Two-element surface balance in silicon nitride cleaning: limits and scaling

Statement

A planar Si₃N₄ deposit is removed by a CF₄/O₂/N₂ downstream plasma. Let a be the silicon removal rate per area if every surface site were silicon, and b the nitrogen removal rate per area if every site were nitrogen. Both count atoms per area and time. Let θ be the silicon site fraction and J the flux of removed Si₃N₄ formula units. In the steady state

J = 1/(3/a + 4/b),  θ = 3b/(3b + 4a).

With x = 4a/(3b), these become

J = (a/3)/(1 + x) = (b/4)/(1 + 1/x),  θ = 1/(1 + x).

The crossover lies at x = 1, that is, at a = 3b/4.

Premises: each element leaves at a rate proportional to its site fraction, the two fractions sum to one, and a and b are constant and positive.

Dimensional analysis

Atom counts are dimensionless, so J, a and b share the dimension 1/(area × time). Hence J/b and θ depend on a/b alone. Multiplying a and b by a common factor multiplies J by that factor and leaves θ unchanged.

Regimes with leading corrections

Small a at fixed b, or large b at fixed a (x ≪ 1):
J ≈ a/3 − 4a²/(9b),  θ ≈ 1 − 4a/(3b).
Silicon removal sets the flux, and silicon sites fill the surface.

Large a at fixed b, or small b at fixed a (x ≫ 1):
J ≈ b/4 − 3b²/(16a),  θ ≈ 3b/(4a) − 9b²/(16a²).
Nitrogen removal sets the flux, and nitrogen sites fill the surface.

Proof

1. Balance. A constant surface composition requires silicon and nitrogen to leave in the ratio 3:4 in which the receding solid supplies them. Thus aθ = 3J and b(1 − θ) = 4J. Dividing by a and b and adding gives 1 = J(3/a + 4/b), which is the stated flux. Then θ = 3J/a gives the stated fraction.

2. Corrections. For small x, 1/(1 + x) = 1 − x + O(x²). Inserting this in J = (a/3)/(1 + x) and in θ gives the first regime. For large x, expanding in 1/x gives J = (b/4)(1 − 1/x + …) and θ = 1/x − 1/x² + …, the second regime.

3. Crossover. The leading fluxes a/3 and b/4 meet at x = 1. There θ = 1/2 and J = b/8, half of either leading flux. Differentiation gives

∂ln J/∂ln a = θ,  ∂ln J/∂ln b = 1 − θ,

so at the crossover J responds equally to small relative changes of a and b.

How does the flux pass from the silicon limit to the nitrogen limit as a/b grows? The plot shows J/b against a/b, together with the leading fluxes a/3 and b/4, also divided by b; no other parameter enters. The full flux stays below both limits and bends gradually from one to the other around a/b = 3/4, where it is half their common value.

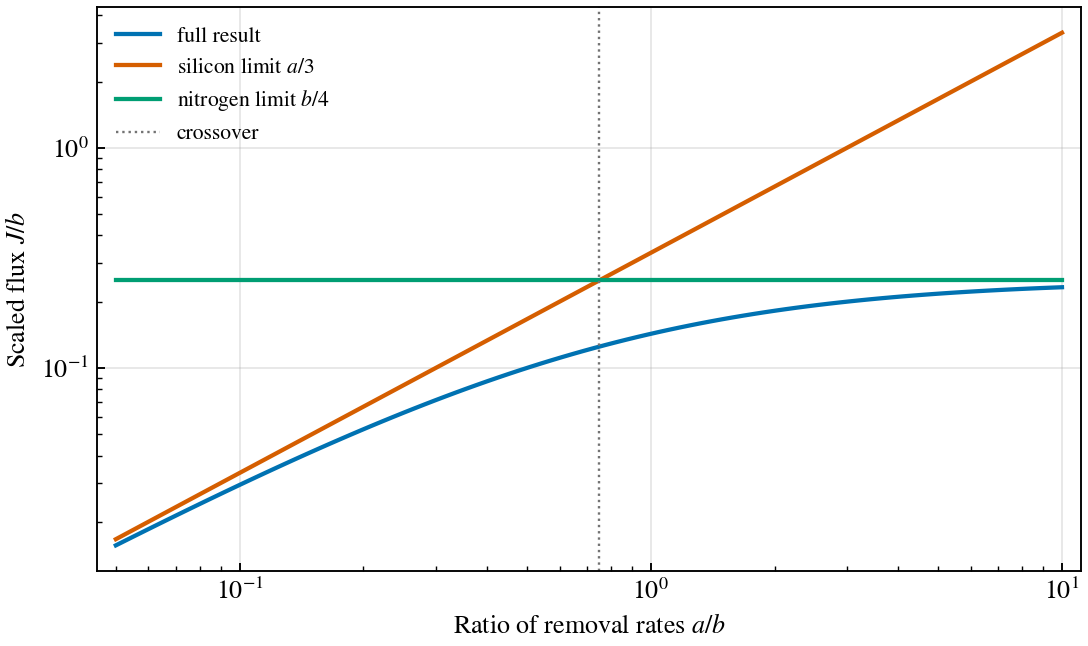

Numbers for a model deposit

Assumed rates are a = 4 × 10¹⁶ cm⁻² s⁻¹ and b = 10¹⁶ cm⁻² s⁻¹; the assumed density of formula units is n = 1.3 × 10²² cm⁻³. The results belong to this model.

- Regime: x = 5.33, on the nitrogen-limited side of the crossover.
- Silicon site fraction: θ = 0.158.
- Flux: J = 2.11 × 10¹⁵ cm⁻² s⁻¹.
- Two-term estimate for large x: 2.03 × 10¹⁵ cm⁻² s⁻¹, below J by 3.52 %.
- Recession speed: J/n = 1.62 nm/s, so a film of 500 nm clears in 309 s.
- Crossover at this b: a = 7.50 × 10¹⁵ cm⁻² s⁻¹.
- Crossover at this a: b = 5.33 × 10¹⁶ cm⁻² s⁻¹.
- Doubling a alone multiplies J by 1.09; doubling b alone multiplies it by 1.73.